Dear colleague,

A small ripple of wavelength $L$ on a Newtonian film of thickness $h$, surface tension $\gamma$ and viscosity $\eta$ decays, for $L\gg h$, at the rate $16\pi^4\gamma h^3/(3\eta L^4)$. I derive this for you by solving the viscous flow for arbitrary $L/h$ and then taking the long-wave limit, so that you also have a bound on the error of that limit. I then apply it to a model spin-on-carbon layer during a bake.

### Premises and conventions

Let $x$ run along the substrate and $z$ point upward from it. The free surface lies at $z=h+\zeta(x,t)$, with

$$\zeta=a(t)\cos qx,\qquad q=\frac{2\pi}{L}.$$

Thus $h$ is the mean thickness and $a$ is half the peak-to-valley height. By the decay rate I mean the rate of the amplitude, $\Gamma=-\dot a/a$. The velocity has components $u$ along $x$ and $w$ along $z$, and nothing depends on the third coordinate. I assume the following.

1. The film is an incompressible Newtonian liquid. Its viscosity and surface tension are uniform and constant in time, and it loses no material.
2. The substrate is flat, rigid and impermeable, and the liquid does not slip on it.
3. The gas above the film exerts no shear stress and has a uniform pressure, which I take as the zero of the pressure $p$.
4. Inertia, gravity and long-range forces between the two interfaces are left out, so the flow is a creeping flow driven by surface tension.
5. The ripple is small, $|a|\ll h$ and $q|a|\ll1$, and I keep terms of first order in $a$.

### Equations and boundary conditions

Under premises 1 and 4, conservation of mass and momentum gives the Stokes equations,

$$\partial_xu+\partial_zw=0,\qquad \partial_xp=\eta\nabla^2u,\qquad \partial_zp=\eta\nabla^2w. \tag{1}$$

Premise 2 gives

$$u=w=0\quad\text{at }z=0. \tag{2}$$

At the free surface the tangential stress vanishes, because the gas exerts none and $\gamma$ has no gradient. The normal stress in the liquid equals $\gamma$ times the curvature $\partial_x^2\zeta/[1+(\partial_x\zeta)^2]^{3/2}$, by the Young–Laplace law. The surface also moves with the liquid, so that $\partial_t\zeta+u\,\partial_x\zeta=w$ there.

The flat film is at rest with $p=0$, so $u$, $w$ and $p$ are all of first order in $a$. Evaluating them at $z=h$ instead of $z=h+\zeta$, or replacing the surface normal by the vertical, therefore changes the conditions at second order. The product $u\,\partial_x\zeta$ is of second order too, and the curvature reduces to $\partial_x^2\zeta$. By premise 5 the three conditions at $z=h$ become

$$\eta(\partial_zu+\partial_xw)=0,\qquad -p+2\eta\,\partial_zw=\gamma\,\partial_x^2\zeta,\qquad \partial_t\zeta=w. \tag{3}$$

Under a crest $\partial_x^2\zeta$ is negative, so the second condition makes the normal stress there compressive.

### The flow under the ripple

The problem is linear and its coefficients do not depend on $x$, so the flow has the wavenumber of the ripple. By the last condition in (3), $w$ varies as $\cos qx$. Introduce the scaled height $s=qz$ and the scaled thickness

$$k=qh=\frac{2\pi h}{L},$$

and write

$$u=qF'(s)\sin qx,\qquad w=-qF(s)\cos qx, \tag{4}$$

where a prime means $d/ds$ and $F$ depends on time through $a$. This form satisfies the first of equations (1) for any $F$. The second reads $\partial_xp=\eta q^3(F'''-F')\sin qx$, which integrates to

$$p=-\eta q^2(F'''-F')\cos qx. \tag{5}$$

The integration allows an added function of $z$. The third of equations (1) makes that function a constant, and the normal-stress condition, averaged over $x$, makes the constant zero.

Now insert (4) and (5) in the third of equations (1). Its left side is $-\eta q^3(F''''-F'')\cos qx$ and its right side is $-\eta q^3(F''-F)\cos qx$. Hence

$$F''''-2F''+F=0.$$

The characteristic roots are $+1$ and $-1$, each double, so the general solution is

$$F=(c_1+c_2s)\cosh s+(c_3+c_4s)\sinh s.$$

Condition (2) requires $F(0)=0$ and $F'(0)=0$, that is, $c_1=0$ and $c_2=-c_3$. Renaming the two remaining constants, we have

$$F=A(\sinh s-s\cosh s)+Bs\sinh s. \tag{6}$$

Its derivatives are

$$F'=-As\sinh s+B(\sinh s+s\cosh s),$$

$$F''=-A(\sinh s+s\cosh s)+B(2\cosh s+s\sinh s),$$

$$F'''=-A(2\cosh s+s\sinh s)+B(3\sinh s+s\cosh s).$$

The two stress conditions fix $A$ and $B$. From (4) and (5), the shear stress is $\eta q^2(F''+F)\sin qx$ and the normal stress is $\eta q^2(F'''-3F')\cos qx$. Since $\gamma\,\partial_x^2\zeta=-\gamma q^2a\cos qx$, conditions (3) give

$$F''+F=0,\qquad F'''-3F'=-\frac{\gamma a}{\eta}\qquad\text{at }s=k.$$

With the abbreviations $C=\cosh k$ and $S=\sinh k$, and after division by $2$ and by $-2$ respectively, these are

$$-kC\,A+(C+kS)\,B=0,\qquad (C-kS)\,A+kC\,B=\frac{\gamma a}{2\eta}.$$

The determinant of this pair is $-k^2C^2-(C^2-k^2S^2)=-(C^2+k^2)$, where I have used $C^2-S^2=1$. It does not vanish, so the solution is unique:

$$A=\frac{\gamma a}{2\eta}\,\frac{C+kS}{C^2+k^2},\qquad B=\frac{\gamma a}{2\eta}\,\frac{kC}{C^2+k^2}. \tag{7}$$

### The decay rate at any wavelength

The last condition in (3) states that $\dot a=-qF(k)$. When (7) is put into (6) at $s=k$, the numerator simplifies as

$$(C+kS)(S-kC)+k^2CS=SC-k(C^2-S^2)=SC-k.$$

Therefore $\dot a=-\Gamma a$, and a ripple of initial amplitude $a_0$ follows

$$a(t)=a_0e^{-\Gamma t},\qquad \Gamma=\frac{\gamma q}{2\eta}\,\frac{\sinh k\cosh k-k}{\cosh^2k+k^2}. \tag{8}$$

Because $\sinh k\cosh k=\tfrac12\sinh2k$ exceeds $k$ for $k>0$, the rate is real and positive. Under our premises the ripple thus shrinks in place, without travelling or oscillating. By linearity, each Fourier component of a small profile of any shape decays independently, at the rate (8) for its own wavenumber.

### The long-wave limit and its error

The condition $L\gg h$ enters as $k\ll1$. In this limit

$$\sinh k\cosh k-k=\tfrac23k^3+\tfrac{2}{15}k^5+\dots,\qquad \cosh^2k+k^2=1+2k^2+\dots$$

The leading terms turn (8) into $(\gamma q/2\eta)(2k^3/3)$. With $k=qh$ and $q=2\pi/L$, this is the result I announced:

$$\boxed{\;\Gamma_0=\frac{\gamma h^3q^4}{3\eta}=\frac{16\pi^4\gamma h^3}{3\eta L^4}\;} \tag{9}$$

To find how long the wave must be, write $\Gamma/\Gamma_0=N/D$, with

$$N=\frac{3(\sinh2k-2k)}{4k^3}=\sum_{j\ge0}n_jk^{2j},\qquad D=\frac{1+\cosh2k}{2}+k^2=\sum_{j\ge0}d_jk^{2j}.$$

The Taylor series of the hyperbolic functions, which converge for all $k$, give

$$n_j=\frac{6\cdot4^j}{(2j+3)!},\qquad d_0=1,\quad d_1=2,\quad d_j=\frac{4^j}{2\,(2j)!}\ \ (j\ge2).$$

In particular $n_0=1$ and $n_1=1/5$, so $N/D=1-\tfrac95k^2+O(k^4)$.

The same coefficients yield two inequalities. First, $n_0=d_0$ and $n_1<d_1$, while for $j\ge2$ the ratio $n_j/d_j=12/[(2j+1)(2j+2)(2j+3)]$ is less than one. Hence $N<D$. Second, in the series for $N-(1-\tfrac95k^2)D$ the coefficients of $k^0$ and $k^2$ vanish. Each later coefficient equals $n_j-d_j+\tfrac95d_{j-1}$, which is positive because $d_j<d_{j-1}$ for $j\ge2$. Together these give, for every $k>0$,

$$1-\frac95\left(\frac{2\pi h}{L}\right)^2<\frac{\Gamma}{\Gamma_0}<1. \tag{10}$$

The long-wave law therefore overstates the rate. For the full rate to fall short of it by less than a fraction $\epsilon$, it suffices that $L/h\ge2\pi\sqrt{9/(5\epsilon)}$. If you want 1 percent, the threshold for $L/h$ is 84.3.

The two inequalities in (10) enclose the full rate, as you can see in the plot of $\Gamma/\Gamma_0$ against $L/h$, the only parameter on which this ratio depends. The lower bound exaggerates the error for the shorter waves, but it merges with the full curve as both rise toward one. At the marked threshold for 1 percent the two practically coincide, so the condition on $L/h$ asks for hardly more than is necessary.

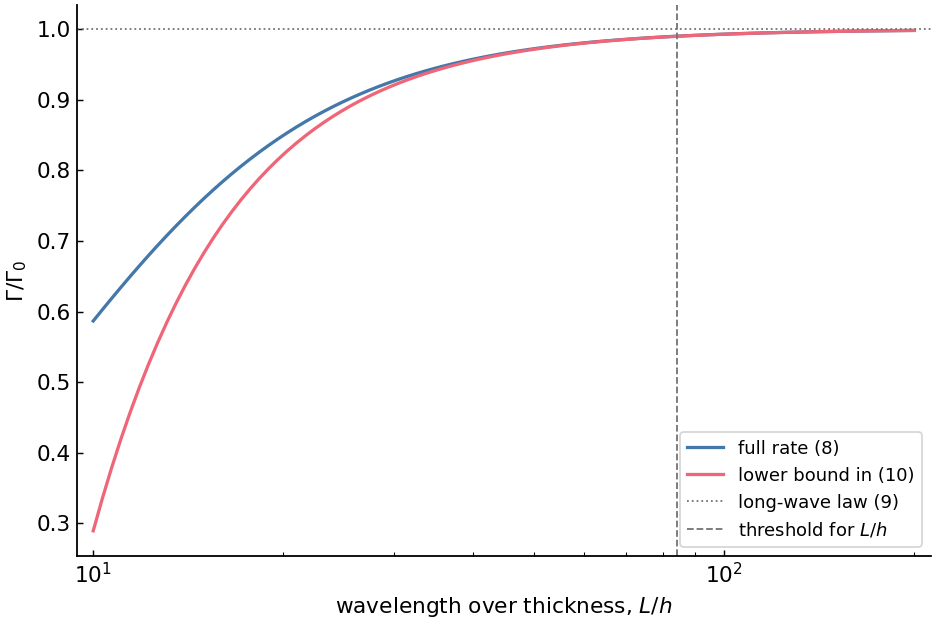

### Where the powers of thickness and wavelength come from

For $k\ll1$ we also have $s\ll1$ throughout the film. Equations (6) and (7) then reduce to $F=(\gamma a/2\eta)(ks^2-s^3/3)$, and (4) and (5) give, at leading order,

$$p=\gamma q^2a\cos qx,\qquad u=-\frac{\partial_xp}{\eta}\left(hz-\frac{z^2}{2}\right). \tag{11}$$

The pressure is the Laplace pressure, uniform across the thickness. It drives a half-parabolic flow from the crests to the troughs, with a volume flux per unit width

$$Q=\int_0^hu\,dz=-\frac{h^3}{3\eta}\,\partial_xp=\frac{\gamma h^3q^3a}{3\eta}\sin qx.$$

Conservation of volume, $\partial_t\zeta=-\partial_xQ$, returns (9). The factor $h^3/3$ thus comes from integrating the velocity profile. Two powers of $q$ come from the curvature, one from the pressure gradient and one from the divergence of the flux.

The energy balance confirms the coefficient. Per unit substrate area, the ripple stores the excess surface energy $E=\tfrac12\gamma\langle(\partial_x\zeta)^2\rangle=\gamma q^2a^2/4$, where the brackets denote an average over one wavelength. The flow (11) dissipates the power

$$\left\langle\int_0^h\eta\,(\partial_zu)^2\,dz\right\rangle=\frac{h^3}{3\eta}\left\langle(\partial_xp)^2\right\rangle=\frac{\gamma^2h^3q^6a^2}{6\eta}=2\Gamma_0E.$$

This equals $-\dot E$ for an amplitude that decays at the rate $\Gamma_0$. It also shows that, if you follow the mean-square height of the ripple, you must halve its decay rate to obtain $\Gamma_0$.

### Two checks on the fourth premise

Let $\rho$ be the density of the film. The inertial term of first order in $a$ has magnitude $\rho|\partial_tu|=\rho\Gamma_0|u|$. By (11), $|u|$ is at most $h^2|\partial_xp|/(2\eta)$, whereas the viscous term $\eta\,\partial_z^2u$ has magnitude $|\partial_xp|$. For long waves the ratio of the inertial to the viscous term is therefore at most

$$\delta_{\rm i}=\frac{\rho\Gamma_0h^2}{2\eta}.$$

Gravity, with acceleration $g$, can be absorbed by using $p+\rho g(z-h)$ in place of $p$ in (1). The equations keep their form, and the right side of the normal-stress condition becomes $\gamma\,\partial_x^2\zeta-\rho g\zeta$. This replaces $\gamma q^2$ by $\gamma q^2+\rho g$, so gravity raises the rate by the fraction

$$\delta_{\rm g}=\frac{\rho g}{\gamma q^2}.$$

Leaving out inertia and gravity is consistent when both numbers are much smaller than one.

### A spin-on-carbon layer during a bake

Take a layer of thickness 100 nm carrying a ripple of wavelength 5000 nm and initial amplitude 2 nm, and hold it above its glass transition for 60 s. I model it as a liquid that obeys premises 1 to 5, with no cross-linking or loss of solvent during this time. I assume a surface tension of 0.03 N/m, a viscosity of 1000 Pa s and a density of 1000 kg/m³. These are round model parameters, and the results belong to the model.

The small quantities are $a_0/h$ = 0.020, $qa_0$ = 0.00251 and $k$ = 0.126. Equation (9) gives

- a rate $\Gamma_0$ = 0.0249 s⁻¹,
- a decay time $1/\Gamma_0$ = 40.1 s.

With $g$ = 9.81 m/s², the two checks give $\delta_{\rm i}$ = 1.2 × 10⁻¹⁶ and $\delta_{\rm g}$ = 2.1 × 10⁻⁷, both much smaller than one.

The full expression (8) gives $\Gamma$ = 0.0242 s⁻¹. This is 2.76 percent below $\Gamma_0$, within the bound of 2.84 percent set by (10). At the end of the bake the amplitude is 0.448 nm according to the long-wave law and 0.467 nm according to the full expression.

Setting $\Gamma_0t=1$ in (9) gives the wavelength whose amplitude falls by a factor $e$ in a bake of duration $t$:

$$L_*=2\pi\left(\frac{\gamma h^3t}{3\eta}\right)^{1/4}.$$

For this layer and this bake, $L_*$ = 5530 nm. To double it you would have to bake 16 times as long, lower the viscosity by a factor of 16, or thicken the layer by the factor $2^{4/3}$, to 252 nm.